Dear colleague,

In a repulsive Fermi gas, the dent that two atoms make in their pair wave function heals without a phase shift. Its norm, the wound, tells you how far the occupation of a momentum state falls below one. I derive this by two methods and evaluate it for a model of $^6$Li.

## Model and claims

Take a uniform gas at zero temperature in a large volume $\Omega$, with two spin states, each filled to $k_F$ and of density $\rho=k_F^3/6\pi^2$. An atom has kinetic energy $\varepsilon_p=\hbar^2p^2/2m$. In the model, like spins do not interact, and unlike spins repel through a square barrier: $v=V_0>0$ for $r<R$, and $v=0$ beyond.

Two occupied states $\mathbf p\uparrow$ and $\mathbf j\downarrow$, with $p,j<k_F$, have total wave vector $\mathbf P=\mathbf p+\mathbf j$ and relative wave $\phi=e^{i\mathbf k\cdot\mathbf r}$, where $\mathbf k=(\mathbf p-\mathbf j)/2$. Brackets are integrals over $\mathbf r$, and $\int_j$ means $\int_{j<k_F}d^3j/(2\pi)^3$.

On a relative wave $e^{i\mathbf q\cdot\mathbf r}$ the kinetic energy is $H_0=\hbar^2(P^2/4+q^2)/m$. The Pauli projector $Q$ keeps those $\mathbf q$ for which both $|\mathbf P/2\pm\mathbf q|$ exceed $k_F$. The Bethe–Goldstone equation sums the ladder of repeated collisions:

$$G=v+vDG,\qquad D=\frac{Q}{W-H_0}.\tag{1}$$

The starting energy $W=\varepsilon_p+\varepsilon_j$ lies below $2\varepsilon_F$, whereas $H_0\ge2\varepsilon_F$ on the range of $Q$. Since $v\ge0$, the operator $Q(H_0+v-W)Q$ is positive there, and (1) has a unique solution.

The pair function is $\psi=\phi+DG\phi$, so that $G\phi=v\psi$, and its defect is $\chi=\phi-\psi$. The Brueckner–Hartree–Fock potential is

$$U_p(\omega)=\int_j\langle\phi|G(\omega+\varepsilon_j)|\phi\rangle,\qquad U_p\equiv U_p(\varepsilon_p).\tag{2}$$

I will prove four statements.

**Healing.** The pair function has no phase shift. At $P=0$, with the subscript $s$ for a spherical average,

$$\chi_s(r)=\frac2\pi\,\frac{k_FA(k_F)}{k_F^2-k^2}\,\frac{\cos k_Fr}{r^2}+O(r^{-3}),\tag{3}$$

where

$$A(q)=\frac m{\hbar^2}\int_0^R dr\,r^2\,\frac{\sin qr}{qr}\,v\,\psi_s(r).$$

**Wound.** For a pair normalised to one, the defect has squared norm $\langle\chi|\chi\rangle/\Omega$. Its sum over occupied partners obeys

$$\kappa_p\equiv\int_j\langle\chi|\chi\rangle=-\left.\frac{\partial U_p(\omega)}{\partial\omega}\right|_{\omega=\varepsilon_p}.\tag{4}$$

**Depletion.** To first order in the wound, the occupation is

$$n_p=1-\kappa_p.\tag{5}$$

**Ordering.** The ladder energy per volume, $E_2=\int_pU_p$, contains two independent occupied momenta, or hole lines. Coupling either hole to a third occupied state adds

$$\Delta E=-2\int_p\kappa_pU_p=-2\bar\kappa E_2,\tag{6}$$

where $\bar\kappa$ is the mean of $\kappa_p$ weighted with $U_p$.

## First route: resolvent and Green's function

**Healing.** Since $H_0-W=\hbar^2(q^2-k^2)/m$, the Fourier transform of the defect is

$$\tilde\chi(\mathbf q)=\frac m{\hbar^2}\,\frac{Q\,\langle\mathbf q|G|\phi\rangle}{q^2-k^2}.\tag{7}$$

The numerator is bounded, and the Pauli projector removes the pole at $q=k$. By Parseval's theorem $\chi$ has a finite norm. A scattered wave $e^{ikr}/r$ has an infinite norm, so none is present and there is no phase shift.

At $P=0$ the projector is the step $\theta(q-k_F)$, and the angular integrals give

$$\chi_s(r)=\frac2{\pi r}\int_{k_F}^\infty dq\,f(q)\sin qr,\qquad f(q)=\frac{qA(q)}{q^2-k^2}.\tag{8}$$

Because the barrier ends at $R$, the function $qA(q)$ and its derivatives are bounded. Hence $f$ and its derivatives fall at least as $q^{-2}$, and we may integrate by parts twice:

$$\int_{k_F}^\infty f\sin qr\,dq=f(k_F)\frac{\cos k_Fr}{r}-f'(k_F)\frac{\sin k_Fr}{r^2}-\frac1{r^2}\int_{k_F}^\infty f''\sin qr\,dq.$$

The first term gives (3), and the others give its remainder. The tail thus comes from the edge of the Fermi sea.

**Wound.** Differentiating (1) with respect to $W$ gives $(1-vD)G'=vD'G$. With $(1-vD)^{-1}v=G$ and $D'=-D^2$, this becomes $G'=-GD^2G$. For real $W<2\varepsilon_F$ both $G$ and $D$ are Hermitian, and $\chi=-DG\phi$. Therefore

$$\frac{\partial}{\partial W}\langle\phi|G|\phi\rangle=-\langle\chi|\chi\rangle,\tag{9}$$

and integration over partners gives (4).

**Depletion.** Insert the self-energy $U_p(\omega)$ once into the one-particle Green's function. The occupation is its integral along a counterclockwise contour around the singularities below $\varepsilon_F$:

$$n_p=\oint\frac{d\omega}{2\pi i}\left[\frac1{\omega-\varepsilon_p}+\frac{U_p(\omega)}{(\omega-\varepsilon_p)^2}\right].$$

To locate the singularities of $U_p(\omega)$, write the solution of (1) as

$$G=v+vQ\,[W-Q(H_0+v)Q]^{-1}Qv,$$

with the inverse taken on the range of $Q$. It is analytic for $\operatorname{Re}W<2\varepsilon_F$, so $U_p(\omega)$ is analytic for $\operatorname{Re}\omega<\varepsilon_F$. The simple pole contributes 1 and the double pole contributes $\partial U_p/\partial\omega$, which proves (5).

A self-energy term with all its poles below $\varepsilon_F$ adds nothing at this order. The contour then encloses every pole of an integrand that falls faster than $1/\omega$.

**Ordering.** Give each hole its potential energy, $W\to W+U_p+U_j$, and leave the intermediate states free. By (9), the energy changes at first order by

$$\Delta E=-\int_p\int_j\langle\chi|\chi\rangle\,(U_p+U_j).$$

The two spins contribute equally, which gives (6). Each $U$ contains a further integral over occupied states, the third hole line.

## Second route: minimum principle in real space

**Wound.** Start afresh and ask for the cheapest dent that can be built from empty states. Minimise

$$F[\chi]=\langle\phi-\chi|v|\phi-\chi\rangle+\langle\chi|H_0-W|\chi\rangle,\qquad\chi=Q\chi.$$

Both terms are non-negative, and the second is at least $(2\varepsilon_F-W)\langle\chi|\chi\rangle$. The minimum cannot exceed $F[0]$, so the minimiser has a finite norm:

$$\langle\chi|\chi\rangle\le\frac{\langle\phi|v|\phi\rangle}{2\varepsilon_F-W}.$$

With $\psi=\phi-\chi$, stationarity requires

$$(H_0-W)\chi=Qv\psi.\tag{10}$$

Thus $v\psi=v\phi+vD\,v\psi$, which identifies $v\psi$ with $G\phi$. Taking the product of (10) with $\chi$ and inserting it into $F$ gives

$$F_{\min}=\langle\phi|v|\psi\rangle=\langle\phi|G|\phi\rangle.$$

When $W$ changes, the change of the minimiser does not affect $F$ at first order. The explicit dependence remains, $dF_{\min}/dW=-\langle\chi|\chi\rangle$, and integration over partners gives (4).

**Healing.** At $P=0$, the operator $1-Q$ is a convolution with

$$K(x)=\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf x}=\frac{\sin k_Fx-k_Fx\cos k_Fx}{2\pi^2x^3}.$$

Outside the barrier, (10) therefore reads

$$(\nabla^2+k^2)\chi(\mathbf r)=\frac m{\hbar^2}\int d^3r'\,K(|\mathbf r-\mathbf r'|)\,v(r')\psi(\mathbf r').$$

Far away, the kernel tends to $-k_F\cos[k_F(r-\hat{\mathbf r}\cdot\mathbf r')]/2\pi^2r^2$. Averaging over $\hat{\mathbf r}$ turns the cosine into $\cos(k_Fr)\sin(k_Fr')/k_Fr'$. For $u=r\chi_s$ we obtain a driven oscillator:

$$u''+k^2u=-\frac2\pi\,k_FA(k_F)\,\frac{\cos k_Fr}{r}+O(r^{-2}).$$

The full drive is a series in inverse powers of $r$ multiplying $\cos k_Fr$ and $\sin k_Fr$. It is off resonance because $k<k_F$, so a particular solution is a series of the same kind. Its leading term is $C\cos(k_Fr)/r$, with

$$(k^2-k_F^2)\,C=-\frac2\pi\,k_FA(k_F).$$

The free solutions $\sin kr$ and $\cos kr$ (or $r$ and 1 at $k=0$) would carry any phase shift. They have an infinite norm and are excluded, which leaves (3).

**Depletion.** Build the many-body state $e^S|\Phi\rangle$ on the filled sea $|\Phi\rangle$, with

$$S=-\frac1\Omega\sum_{\mathbf p,\mathbf j,\mathbf q}\tilde\chi_{\mathbf p\mathbf j}(\mathbf q)\,a^\dagger_{\mathbf P/2+\mathbf q\uparrow}a^\dagger_{\mathbf P/2-\mathbf q\downarrow}a_{\mathbf j\downarrow}a_{\mathbf p\uparrow}.$$

Here $a^\dagger$ and $a$ create and remove atoms. Distinct terms of $S$ produce orthonormal determinants. The probability that $\mathbf p\uparrow$ is empty starts at second order in the amplitudes, where it is the summed weight of the determinants lacking that atom:

$$1-n_p=\frac1{\Omega^2}\sum_{\mathbf j,\mathbf q}|\tilde\chi_{\mathbf p\mathbf j}(\mathbf q)|^2=\int_j\langle\chi|\chi\rangle.$$

This is (5).

**Ordering.** Weight each pair energy with the probability $n_pn_j$ that both atoms are in place. To first order in the wound,

$$\int_p\int_jn_pn_jF_{\min}=E_2-\int_p\int_j(\kappa_p+\kappa_j)F_{\min}=E_2-2\int_p\kappa_pU_p.$$

This is (6), with the third hole line now inside $\kappa$.

## Numbers for your lithium model

Take $m=$ 6.015 amu and $\rho=$ 10¹² cm$^{-3}$, with an assumed radius $R=$ 20 nm and an assumed height $V_0/k_B=$ 10⁻³ K. The results below belong to this model. Here $1/k_F=$ 257 nm and $k_FR=$ 0.0780.

In free space at zero energy, $r\psi$ is proportional to $\sinh\lambda r$ inside the barrier, with $\lambda^2=mV_0/\hbar^2$, and equals $r-a$ outside. Matching gives

$$A(0)=a=R-\frac{\tanh\lambda R}{\lambda},$$

a scattering length of 11.2 nm.

Consider an atom with $p=0$. Inside the barrier, $D$ differs from the free zero-energy propagator by a kernel of order $mk_F/\hbar^2$. For a partner at rest this kernel is $mk_F/2\pi^2\hbar^2$ at the origin, and it raises $A$ by the fraction $2k_Fa/\pi$ at first order. To lowest order in $k_FR$ we may therefore put $A=a$ and $\langle\mathbf q|G|\phi\rangle=4\pi\hbar^2a/m$ for $q$ of order $k_F$.

For a pair at rest, (8) then gives, outside the barrier,

$$\chi_s=\frac ar\left[1-\frac2\pi\operatorname{Si}(k_Fr)\right],$$

where Si is the sine integral. The free defect $a/r$ is cut down to a first zero at $k_Fr=$ 1.93, or $r=$ 494 nm.

The dent heals: $r\chi_s/a$, which would stay at 1 in free space, falls through zero and then oscillates with a shrinking amplitude. The plot shows it against $k_Fr$ outside the barrier, for $P=k=0$ and to lowest order in $k_FR$. Beside it is the tail (3) with $A=a$, here $(2/\pi)\cos(k_Fr)/k_Fr$, which the curve follows ever more closely as $r$ grows.

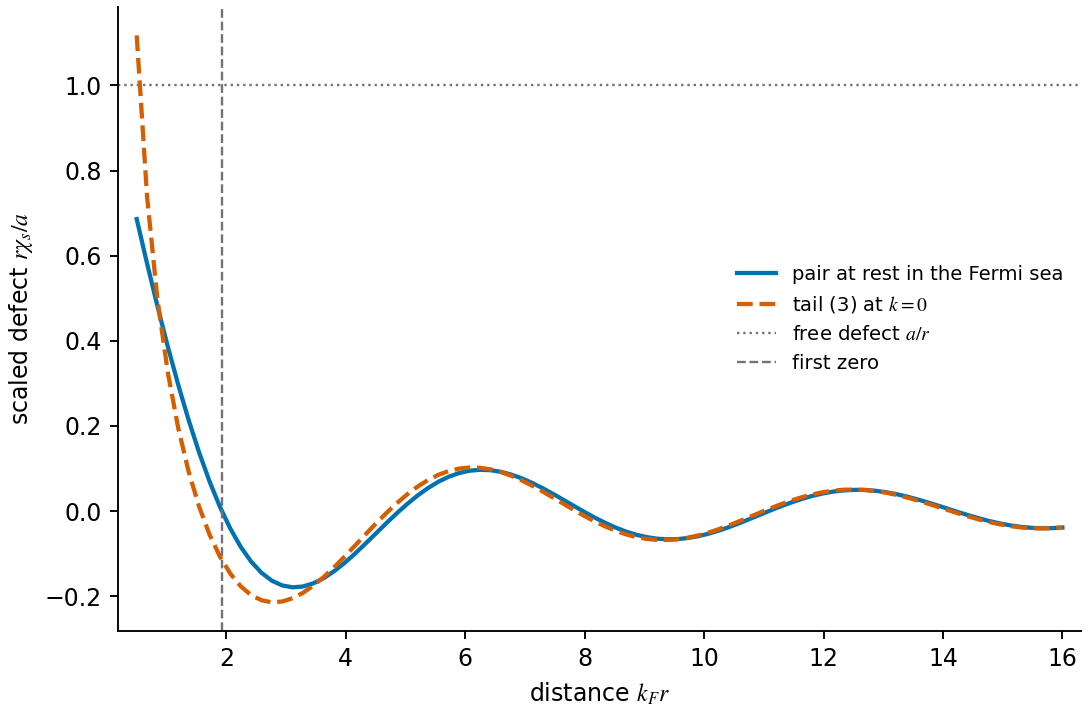

For a moving partner put $x=j/k_F$ and $y=q/k_F$. The angular average $\bar Q$ of the projector vanishes below $y=\sqrt{1-x^2/4}$, equals $(y^2+x^2/4-1)/xy$ up to $y=1+x/2$, and is 1 beyond. Equation (7) yields

$$\langle\chi|\chi\rangle=\frac{8a^2}{k_F}\int_0^\infty\frac{\bar Q\,y^2\,dy}{(y^2-x^2/4)^2}=\frac{4a^2}{k_Fx}\ln\frac{(1+x)^2}{1-x^2/2}.$$

As $x\to0$ this wound volume is $8a^2/k_F$, or 7.7 times the volume of the barrier. Summing over partners,

$$\kappa_0=\frac{k_F^3}{2\pi^2}\int_0^1dx\,x^2\langle\chi|\chi\rangle=(2-\ln2)\left(\frac{k_Fa}{\pi}\right)^2.$$

At this order, the occupation at the centre of your Fermi sea falls short of one by 2.5 × 10⁻⁴.

## What each route assumes

Both routes take equal, sharply filled Fermi seas, a non-negative potential of finite range, free intermediate energies, and pairs that scatter one at a time. Equations (3) and (4) follow from these premises at any barrier height. The tail (3) also requires $P=0$ and $r\to\infty$ at fixed $k<k_F$.

The first route uses $v\ge0$ to keep the singularities of $G$ out of the region below $2\varepsilon_F$. For (5), it assumes that the Green's function can be expanded about the free sea, and it keeps one self-energy insertion. For (6), it keeps the first order in the shift of the hole energies.

The second route uses $v\ge0$ to make $F$ a minimum problem and to bound the norm. For (5), it assumes the state $e^S|\Phi\rangle$, with amplitudes fixed pair by pair and kept to second order. For (6), it assumes that the probability of finding both atoms in place factorises.

On either route, the third hole line in (6) costs a factor $-2\bar\kappa$. To order the whole hole-line expansion by the wound, you need $\bar\kappa\ll1$ and the further premise that each added hole line in the other diagrams also costs a factor of order $\bar\kappa$.